## The bird's beak length in a pad oxide that thickens

### Penetration length at fixed thickness

A pad oxide of thickness $d$ lies between flat silicon at $y=0$ and a mask at $y=d$. The mask covers $x>0$, the structure is uniform along the mask edge, and oxidant enters the film at $x=0$. The oxide that grows under the mask is the bird's beak. Let $C$ be the concentration of dissolved oxidant, $D$ its diffusivity in the oxide, $k$ the rate constant of a first-order reaction at the silicon surface, and $N$ the number of oxidant molecules built into unit volume of new oxide. We take $D$, $k$ and $N$ to be constants, independent of stress, and the mask to be impermeable. Transport is taken to be quasi-steady: storage of oxidant in the film and its convection by moving oxide are left out.

If the mask is rigid and both boundaries of the film are held in place,

$$
\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial y^2}=0,\qquad
\left.\frac{\partial C}{\partial y}\right|_{y=d}=0,\qquad
\left.D\frac{\partial C}{\partial y}\right|_{y=0}=kC(x,0). \tag{1}
$$

The function $\cos[q(d-y)]\,e^{-qx}$ satisfies Laplace's equation and the condition at the mask for any $q$. The condition at the silicon requires $Dq\sin qd=k\cos qd$, or

$$
qd\,\tan qd=\beta,\qquad \beta\equiv\frac{kd}{D}. \tag{2}
$$

There is one positive root in each interval $n\pi<qd<(n+\tfrac12)\pi$, with $n=0,1,2,\dots$ The lowest root decays most slowly and dominates far from the edge; from here on $q$ denotes that root, and $1/q$ is the penetration length.

For slow reaction, $\beta\ll1$, expanding the tangent gives $(qd)^2=\beta-\beta^2/3+\dots$ For fast reaction, $\beta\to\infty$, the root approaches $\pi/2$. The two limits are therefore

$$
\frac1q=\ell\left(1+\frac{\beta}{6}+\dots\right),\quad \ell\equiv\sqrt{\frac{Dd}{k}},
\qquad\text{and}\qquad \frac1q\to\frac{2d}{\pi}. \tag{3}
$$

### Where the fixed thickness enters

The assumption to be examined is that the film keeps the thickness $d$. It enters (1) through the positions of the two boundary conditions. Because these are imposed on lines of constant $y$, the variables separate and a single exponential describes the decay. In the slow-reaction length $\ell$ the same assumption appears as the factor $d$: the product $Dd$ is the lateral conductance of the film, and $k$ measures the loss of oxidant from it.

The reaction that removes oxidant also makes oxide, at the rate $kC/N$ per unit area of silicon. A film of constant thickness has no room for this oxide, so (1) describes the first instant of growth. Afterwards the film is thicker where $C$ has been larger, and the oxidant reaches the interior through a widened entrance.

We drop the assumption by letting the mask follow the oxide surface without loading it. The mask stays impermeable, and the oxide is taken to have constant density and to move vertically, with no lateral flow. Let $h(x,t)$ be the full thickness between the receding silicon and the rising mask, with $h(x,0)=d$. We work in the slow-reaction limit, with the premises $kh/D\ll1$ and small slopes of both boundaries.

The normal gradient of $C$ is $kC/D$ at the silicon and zero at the mask, so $C$ varies across the film by a fraction of order $kh/D$. To leading order it is a function of $x$ and $t$, and the lateral flux per unit length of mask edge is $-Dh\,\partial C/\partial x$. In a slice of width $dx$ this flux loses $kC\,dx$ to the reaction. The balances of oxidant and of oxide volume are then

$$
\frac{\partial}{\partial x}\left(Dh\frac{\partial C}{\partial x}\right)=kC,\qquad
\frac{\partial h}{\partial t}=\frac{kC}{N}. \tag{4}
$$

The way in which the added thickness divides between silicon recession and mask lift does not appear in these equations. We prescribe a positive concentration $C(0,t)=C_0(t)$ at the edge and require $C\to0$ as $x\to\infty$. With $h=d$ the first equation gives $C=C_0e^{-x/\ell}$, in agreement with the leading term of (3).

### The small parameter

Write $\Delta=h(0,t)-d$ for the thickening at the mask edge, and introduce

$$
\xi=\frac{x}{\ell},\qquad H=\frac{h}{d},\qquad c=\frac{C}{C_0(t)},\qquad
\tau=\frac{\Delta}{d}=\frac{k}{Nd}\int_0^t C_0(t')\,dt'. \tag{5}
$$

The last equality is the second of equations (4) integrated at $x=0$. Since $\tau$ increases with $t$, it can replace time, and (4) becomes

$$
\frac{\partial}{\partial\xi}\left(H\frac{\partial c}{\partial\xi}\right)=c,\qquad
\frac{\partial H}{\partial\tau}=c, \tag{6}
$$

with $H(\xi,0)=1$, $c(0,\tau)=1$ and $c\to0$ at large $\xi$. No parameter remains, and $C_0(t)$ has dropped out. The shape of the beak at a given edge thickening is thus independent of the history of the oxidant supply. The fixed-thickness result is the limit $\tau\to0$, and its corrections form a series in $\tau$.

A profile that is no longer exponential needs a definition of its length. We take the cross-sectional area of the added oxide divided by its height at the edge:

$$
L=\frac{1}{\Delta}\int_0^\infty(h-d)\,dx=\frac{\ell}{\tau}\int_0^\infty(H-1)\,d\xi. \tag{7}
$$

For a thickening proportional to $e^{-qx}$ this gives $L=1/q$, so $L$ continues the penetration length to finite growth.

### The first correction

Put $c=c_0(\xi)+\tau c_1(\xi)+\dots$ The second of equations (6) integrates to

$$
H=1+\tau c_0+\tfrac12\tau^2c_1+\dots
$$

Insert both series in the first equation, and let primes denote derivatives with respect to $\xi$. At order $\tau^0$ we have $c_0''=c_0$, so $c_0=e^{-\xi}$. At order $\tau$,

$$
c_1''-c_1=-(c_0c_0')'=-2e^{-2\xi},\qquad c_1(0)=c_1(\infty)=0. \tag{8}
$$

The right side comes from the extra thickness $\tau e^{-\xi}$. Under the unperturbed gradient it carries an extra flux $\tau e^{-2\xi}$, which decreases inward and so deposits oxidant along the film.

A trial solution $ae^{-2\xi}$ gives $3a=-2$. Adding the decaying homogeneous solution that makes $c_1$ vanish at the edge,

$$
c_1=\tfrac23\left(e^{-\xi}-e^{-2\xi}\right). \tag{9}
$$

This is positive for all $\xi>0$: at first order, thickening raises the concentration everywhere under the mask. The thickness profile is

$$
H=1+\tau e^{-\xi}+\frac{\tau^2}{3}\left(e^{-\xi}-e^{-2\xi}\right)+O(\tau^3). \tag{10}
$$

Conservation of oxidant checks the coefficient. The scaled gradient at the edge is $-c'(0)=1-2\tau/3$, and the entrance has height $1+\tau$, so the inflow is $1+\tau/3$ to first order. The scaled consumption is $\int_0^\infty c\,d\xi=1+\tau/3$, the same value. The gradient at the edge falls, but the wider entrance more than makes up for it.

The bracket in (10) has the integral $1/2$, and (7) gives the corrected length:

$$
\boxed{\,L=\sqrt{\frac{Dd}{k}}\left[1+\frac{\Delta}{6d}+O\!\left(\frac{\Delta^2}{d^2}\right)\right]} \tag{11}
$$

Because $\sqrt{1+\tau/3}=1+\tau/6+\dots$, the same result is obtained to this order by replacing $d$ in $\sqrt{Dd/k}$ with the effective thickness $d+\Delta/3$.

Far from the edge, (10) reduces to $H-1=\tau(1+\tau/3)e^{-\xi}$. The tip of the beak keeps the decay length $\ell$, since the film there still has nearly its original thickness. Its amplitude is raised by the factor $1+\tau/3$, which to first order is a displacement of the tip inward by $\ell\tau/3$.

### The remainder of the series

The error of (11) can be found because equations (6) can be solved by quadrature. Try a profile of fixed shape that slides inward, $H=F(\xi-s(\tau))$. Then $c=-\dot s\,F'$, where the dot denotes $d/d\tau$ and the prime now denotes the derivative with respect to the argument of $F$. The first of equations (6) is linear and homogeneous in $c$, so $\dot s$ cancels:

$$
(FF'')'=F'.
$$

Far from the edge $F\to1$ and its derivatives vanish, so one integration gives $FF''=F-1$. Multiplying by $F'/F$ and integrating again gives $\tfrac12F'^2=F-1-\ln F$. In terms of the local relative thickening $\eta=H-1$, the decreasing solution obeys

$$
\frac{\partial\eta}{\partial\xi}=-g(\eta),\qquad g(\eta)=\sqrt{2\left[\eta-\ln(1+\eta)\right]}. \tag{12}
$$

The edge condition $\eta=\tau$ at $\xi=0$ fixes the displacement $s(\tau)$, and the profile is

$$
\xi=\int_\eta^\tau\frac{d\eta'}{g(\eta')}. \tag{13}
$$

Since $g\simeq\eta$ for small $\eta$, the profile extends to infinite $\xi$ with an exponential tail. It has $0<\eta\le\tau$, so it meets the initial condition as $\tau\to0$. Differentiating (13) with respect to $\tau$ at fixed $\xi$ gives $c=g(\eta)/g(\tau)$, which equals 1 at the edge and vanishes at infinity. All the conditions on (6) are therefore satisfied.

Equation (12) also gives the slope of the thickness profile: $(\partial h/\partial x)^2=\beta g^2$. As $g^2<2(1+\eta)$, this is less than $2kh/D$, so the premise of small slopes is consistent with that of slow reaction.

Changing the variable in (7) from $\xi$ to $\eta$ gives the length at any $\tau$:

$$
\frac{L}{\ell}=\frac1\tau\int_0^\tau\frac{\eta\,d\eta}{g(\eta)}
=\frac1\tau\left[(1+\tau)\,g(\tau)-\int_0^\tau g(\eta)\,d\eta\right]. \tag{14}
$$

The second form follows from $\eta/g=(1+\eta)\,dg/d\eta$ and an integration by parts. Expanding the logarithm gives $g^2=\eta^2(1-2\eta/3+\eta^2/2-\dots)$, hence $\eta/g=1+\eta/3-\eta^2/12+\dots$ and

$$
\frac{L}{\ell}=1+\frac{\tau}{6}-\frac{\tau^2}{36}+\dots \tag{15}
$$

The linear term reproduces (11) by a second route. The quadratic term has the opposite sign, and its magnitude relative to the linear term is $\tau/6$.

The expansion of (14) into the series (15) is tested in the figure, which shows $L/\ell$ against $\tau$ in the slow-reaction limit, where no other parameter enters. The full length rises from the fixed-thickness value $\ell$ and, over the range shown, stays below the first-order line and above the second-order curve. At $\tau=1$, where the edge thickness has doubled, it is $L/\ell$ = 1.146, against 1.167 at first order and 1.139 at second order.

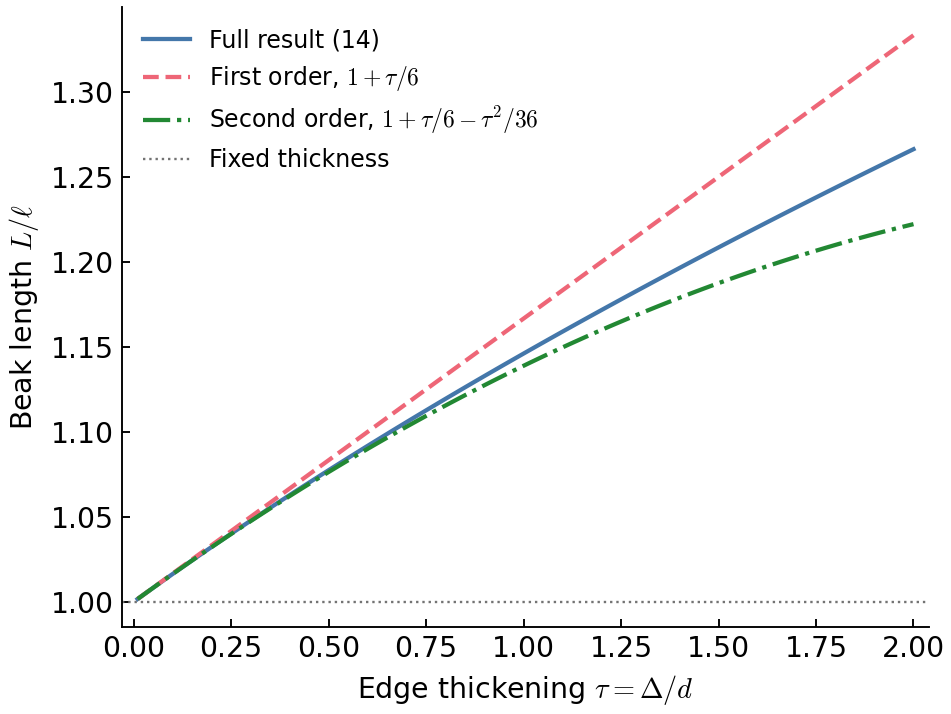

The beak can also be measured by the distance $x_*$ at which the thickening has fallen to a chosen value $\eta_*d$, with $\eta_*<\tau$. Equation (13) and the same expansion give

$$
x_*=\ell\left[\ln\frac{\tau}{\eta_*}+\frac{\tau-\eta_*}{3}-\dots\right]. \tag{16}
$$

The logarithm is the fixed-thickness result, and the next term is its first correction. For $\eta_*\ll\tau$ that term is the tip displacement $\ell\tau/3$ found above.

### Size of the correction in dry oxygen

Take a pad oxide with $d$ = 20 nm in dry oxygen at 1100 °C. We represent these conditions by a model oxide with the assumed parameters $D$ = 1.5 × 10⁻⁸ cm²/s, $k$ = 0.003 cm/s and $N$ = 2 × 10²² cm⁻³, and an assumed constant edge concentration $C_0$ = 5 × 10¹⁶ cm⁻³. The temperature enters through these values, and the numbers that follow are those of the model.

The ratio $D/k$ is 50 nm, so $\beta$ = 0.400 and $\ell$ = 31.6 nm. The lowest root of (2) is $qd$ = 0.593, which gives $1/q$ = 33.7 nm. This exceeds $\ell$ by 6.61 %, against 6.67 % from the term $\beta/6$ in (3).

With constant $C_0$, equation (5) gives $\tau=t/t_d$, where $t_d=Nd/(kC_0)$ = 267 s is the time in which the edge thickness doubles. The values of $N$ and $C_0$ set this time and do not affect $L$ at a given $\Delta$. The table compares the first correction $\tau/6$ with the full correction $L/\ell-1$ from (14), and lists the parameter $kh/D$ of the slow-reaction premise at the edge, where it is largest.

| $\Delta$ (nm) | $t$ (s) | $\tau$ | $kh/D$ at the edge | First correction (%) | Correction from (14) (%) | $L$ from (14) (nm) |
|---|---|---|---|---|---|---|
| 2 | 26.7 | 0.100 | 0.440 | 1.67 | 1.64 | 32.1 |
| 5 | 66.7 | 0.250 | 0.500 | 4.17 | 4.01 | 32.9 |
| 10 | 133 | 0.500 | 0.600 | 8.33 | 7.75 | 34.1 |
| 20 | 267 | 1 | 0.800 | 16.7 | 14.6 | 36.2 |

Both correction columns belong to the leading order in $kh/D$ and contain no terms of order $\beta\tau$. For a flat film as thick as the edge in the last row, (2) gives a penetration length 13.1 % above the slow-reaction value for that thickness.

The thickening term $\tau/6$ in (11) equals the finite-reaction term $\beta/6$ in (3) when $\Delta=kd^2/D$. Here that is an edge thickening of 8 nm, reached after 107 s. Beyond this time the thickening is the larger of the two first-order terms.

In every row the first correction is larger than the full one, as the sign of the quadratic term in (15) indicates. At $\Delta$ = 20 nm, the point at which the film has thickened by 1 nm lies at $x_*$ = 94.7 nm according to the logarithm in (16). The first correction moves it inward by 10.0 nm, to 104.7 nm, and the integral (13) places it at 103.7 nm. At the same thickening the first correction raises the beak length $L$ from 31.6 nm to 36.9 nm, compared with 36.2 nm from (14).